Fin transistor exercise: why does my gain variance come out negative?

QUESTION

I have an exercise about a long-channel fin transistor in saturation, described by

I = B (Vg − Vt)²

The gain B and the threshold Vt both vary from fin to fin. The data were made for the exercise and are rounded as readings would be. They summarise 400 fins. Each fin has one threshold reading and two drain-current readings, taken at a drain voltage of 0.90 V.

Mean threshold: 0.350 V, with a standard uncertainty of 2 mV that is common to all fins
Standard deviation of the threshold: 12.0 mV

Bias A, Vg = 0.75 V
  relative standard deviation of I: 6.56 %
  correlation of I with Vt: −0.686

Bias B, Vg = 0.60 V
  relative standard deviation of I: 9.40 %
  correlation of I with Vt: −0.862

I assumed that gain and threshold vary independently, so that their contributions to the relative variance of I add. At bias A this leaves a gain spread of 2.65 %, but then the correlation should be −0.915, which is not the value in the data. At bias B it is worse: the threshold alone should spread the current by 9.60 %, more than the whole spread in the data, so the gain variance is negative.

What are the gain spread and the gain–threshold correlation, and how uncertain are they? Could the correlation be an artefact of noise in the threshold readings?

ANSWER

The assumption of independence has to go. Bias A gives

relative gain spread b = (5.00 ± 0.18) %
gain–threshold correlation r = 0.300 ± 0.046

where ± means one standard error. Fins with a higher threshold tend to have a higher gain, and the two effects on the current partly cancel. That is why the current at bias B spreads less than the threshold alone would make it spread. Noise in the threshold readings can imitate such a correlation, but the second bias tells the two apart (section 5).

1. From gain and threshold to current

Notation, with all spreads being standard deviations over fins:

V₀ = Vg − (mean Vt), the mean overdrive
β = δB/B, the relative gain deviation, with spread b
v = δVt, the threshold deviation, with spread σ
r = correlation of β and v
s = relative spread of I
ρ = correlation of I and Vt
a = exponent of the current law, here 2
u = σ/V₀ and p = a u

I keep terms of first order in the deviations. From ln I = ln B + a ln(Vg − Vt),

δI/I = β − a v/V₀   (1)

The minus sign says that a higher threshold lowers the current. Squaring (1) and averaging over fins gives

s² = b² + p² − 2 p r b   (2)

Multiplying (1) by v/σ and averaging gives

ρ s = r b − p   (3)

Dividing (3) by the square root of (2) yields the correlation of drive current and threshold:

ρ = (r b − a u) / √(b² + a²u² − 2 a r b u)

Your trouble at bias B can be read from (2). There s < p, so b² − 2 p r b must be negative, which requires r > b/(2p). The spreads at bias B therefore demand a positive r even before the measured correlation is used.

2. Back from current to gain

Solve (1) for the gain deviation:

β = δI/I + a v/V₀   (4)

Everything on the right is measured fin by fin. Squaring and averaging (4), and then multiplying it by v/σ and averaging, gives

b² = s² + p² + 2 p ρ s   (5)
r b = ρ s + p   (6)

Since b is a standard deviation, the positive root of (5) is the one to take, and (6) then fixes r. The solution is unique. Subtracting the square of (6) from (5) also gives

b² (1 − r²) = s² (1 − ρ²)   (7)

For s > 0 and |ρ| < 1 the right side is positive, so b > 0 and |r| < 1. Every such pair (s, ρ) leads to an admissible pair (b, r), and no negative variance can appear.

The numbers at bias A, step by step:

V₀ = 0.400 V
p = 2σ/V₀ = 6 %
ρ s = −4.50 %
r b = ρ s + p = 1.50 %
b = 5.00 %
r = 0.300

Notice the subtraction in r b: two larger numbers of opposite sign leave a smaller one. An error in p or in ρ s passes into r b at full size, so its relative weight grows.

3. The second bias as a test

Bias B was not used above. The same two formulas, with V₀ = 0.250 V and p = 9.60 %, give

b = 4.99 %
r = 0.300

This is a sharper test than a comparison of two separate batches. If (1) holds, (4) reconstructs the same β for a given fin at either bias. The sample values of b and r must then agree whichever fins were drawn, and rounding or a common error in V₀ is left to separate them. The differences found here lie within the rounding allowances worked out next.

4. How the errors carry through

First, the sensitivities. Differentiate (5) and (6), using p + ρ s = r b:

b db = (s + pρ) ds + p s dρ + r b dp
b dr + r db = ρ ds + s dρ + dp

Solving for db and dr, and simplifying with (5) and (7), gives

∂b/∂p = r
∂r/∂p = (1 − r²)/b

∂b/∂s = (s + pρ)/b
∂r/∂s = −p s (1 − ρ²)/b³

∂b/∂ρ = p s/b
∂r/∂ρ = s² (s + pρ)/b³

Three kinds of error enter.

(i) Rounding. Half a unit in the last digit is 0.005 % in s, 0.0005 in ρ and 0.05 mV in σ. The last of these changes p by the fraction (change in σ)/σ. Adding the absolute contributions gives first-order bounds at bias A:

|Δb| ≤ 0.014 %
|Δr| ≤ 0.0058

At bias B the bounds are 0.022 % and 0.0086. The two results for b differ by less than the sum of their bounds, and so do the two results for r.

(ii) The mean threshold. If the true mean threshold is higher by δ, the overdrive is smaller by δ and p is larger by pδ/V₀ to first order. The spread σ is unaffected, because δ is common to all fins. Hence

Δb = r p δ/V₀
Δr = (1 − r²) p δ/(b V₀)

For δ = 2 mV at bias A these are 0.0090 % and 0.0055. Measuring more fins does not reduce an offset that they all share.

(iii) The finite number of fins. Take the fins as independent draws and (β, v) as jointly Gaussian, and keep the leading order in 1/N, where N is the number of fins. By (4), the inferred b and r are the sample standard deviation and sample correlation of the reconstructed β and the measured v. Their errors can be found directly.

For b: a Gaussian β has Var(β²) = 2b⁴, so the sample variance has standard error b²√(2/N). Since d(b²) = 2b db,

standard error of b = b/√(2N)   (8)

For r: set x = β/b and z = v/σ, both of unit variance. Expanding the sample correlation to first order in the errors of the sample moments shows that its error is the average over fins of

t = x z − (r/2)(x² + z²)

This t has mean zero. The Gaussian moments needed for its variance are

⟨x²z²⟩ = 1 + 2r²
⟨x z (x² + z²)⟩ = 6r
⟨(x² + z²)²⟩ = 8 + 4r²

so that

⟨t²⟩ = 1 + 2r² − 6r² + (r²/4)(8 + 4r²) = (1 − r²)²

standard error of r = (1 − r²)/√N   (9)

With N = 400, (8) and (9) give 0.18 % for b and 0.046 for r.

There is a trap here. You might instead assign s, ρ and p the standard errors s/√(2N), (1 − ρ²)/√N and p/√(2N), and combine them through the sensitivities as if they were independent. That gives 0.25 % and 0.059, both too large. The three statistics come from the same fins, so their errors are correlated. The same moment expansion gives the covariances

cov(s, ρ) = s ρ (1 − ρ²)/(2N)
cov(p, ρ) = p ρ (1 − ρ²)/(2N)
cov(s, p) = s p ρ²/(2N)

With these included, the sensitivities reproduce (8) and (9).

The offset (ii) and the sampling error (iii) are taken as independent and added in quadrature. This gives the standard errors quoted at the top. The rounding bounds at bias A are less than a fifth of the sampling errors, and I leave them as separate bounds. The inferred r lies more than five standard errors above zero.

5. Could noise in the threshold readings produce r?

It could produce a positive r, for a simple reason. The same threshold reading appears in (4) when β is reconstructed and again when β is correlated with the threshold. A shared error looks like a shared variation.

To see how much, let the reading deviate by v + w, where w is noise of standard deviation τ, independent of β and v. The same reading serves both biases, and the current readings are taken as noise-free. Formula (4) then returns β + a w/V₀ instead of β. Write b′ and r′ for the values inferred from the readings, and σ′ for the measured threshold spread. Then

σ′² = σ² + τ²
b′² = b² + a²τ²/V₀²   (10)
r′ b′ σ′ = r b σ + a τ²/V₀   (11)

Suppose the true r is zero and noise supplies the whole result at bias A. Then (11) fixes the noise:

τ² = V₀ r′ b′ σ′/a, so τ = 6.00 mV

By (10), the true gain spread would then be 4.00 %. But the noise term in (10) grows as the overdrive falls, so bias B should return

b′ = 6.25 %

whereas the data there return 4.99 %.

Is that discrepancy larger than chance allows? Compare the difference D = b′²(B) − b′²(A). With sample averages in angle brackets,

D = a² (1/V_B² − 1/V_A²) ⟨w²⟩ + 2a (1/V_B − 1/V_A) ⟨βw⟩

where V_A and V_B are the two mean overdrives. For Gaussian noise the standard error of ⟨w²⟩ is τ²√(2/N), that of ⟨βw⟩ is bτ/√N, and the two errors are uncorrelated because ⟨βw³⟩ = 0. Noise of this size therefore predicts

D = 0.00140 ± 1.2 × 10⁻⁴

The D found from the data lies more than five of these standard errors below the prediction, so noise of this size does not account for the data. Any smaller τ leaves r b σ > 0 in (11), which means a genuine positive correlation.

The values of b and r at the top assume noise-free threshold readings. If you know τ from repeated readings, solve (10) and (11) for b and r, with σ² = σ′² − τ².

6. What the result predicts

By (3), the correlation of current and threshold vanishes when r b = p, which happens at the overdrive

V* = a σ/(r b) = 1.60 V

Below V* the threshold term wins and ρ is negative, as at both of your biases. Above V* the correlated gain wins and ρ is positive. The prediction applies with the drain voltage raised enough to keep the fin in saturation and with the same square law.

Dividing (3) by the square root of (2), as in section 1, gives the correlation ρ plotted here against the mean overdrive V₀, for σ = 12.0 mV and b = 5.00 %, with r = 0.300 and with r = 0. The curve with the correlation found at bias A also meets the data at bias B and crosses zero at V*. With r = 0 the curve stays negative.

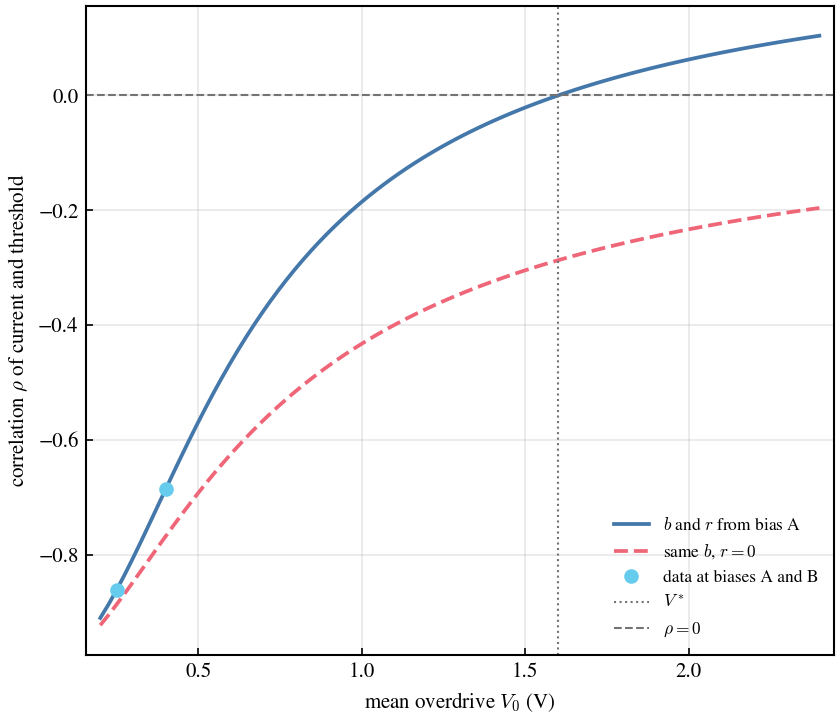

Its sampling error follows from the regression β = κ v + e, where κ = r b/σ. The remainder e has standard deviation b√(1 − r²) and is independent of v for Gaussian variations. The fitted slope has standard error b√(1 − r²)/(σ√N). Since V* = a/κ, to first order

(standard error of V*)/V* = √(1 − r²)/(r√N)

which is 0.25 V here. The relative error of V* is larger than that of b.

So the procedure for your exercise is: reconstruct the gain deviation with (4), read b and r from (5) and (6), and take their sampling errors from (8) and (9). Then add the shared threshold offset, and use the second bias to test the threshold readings.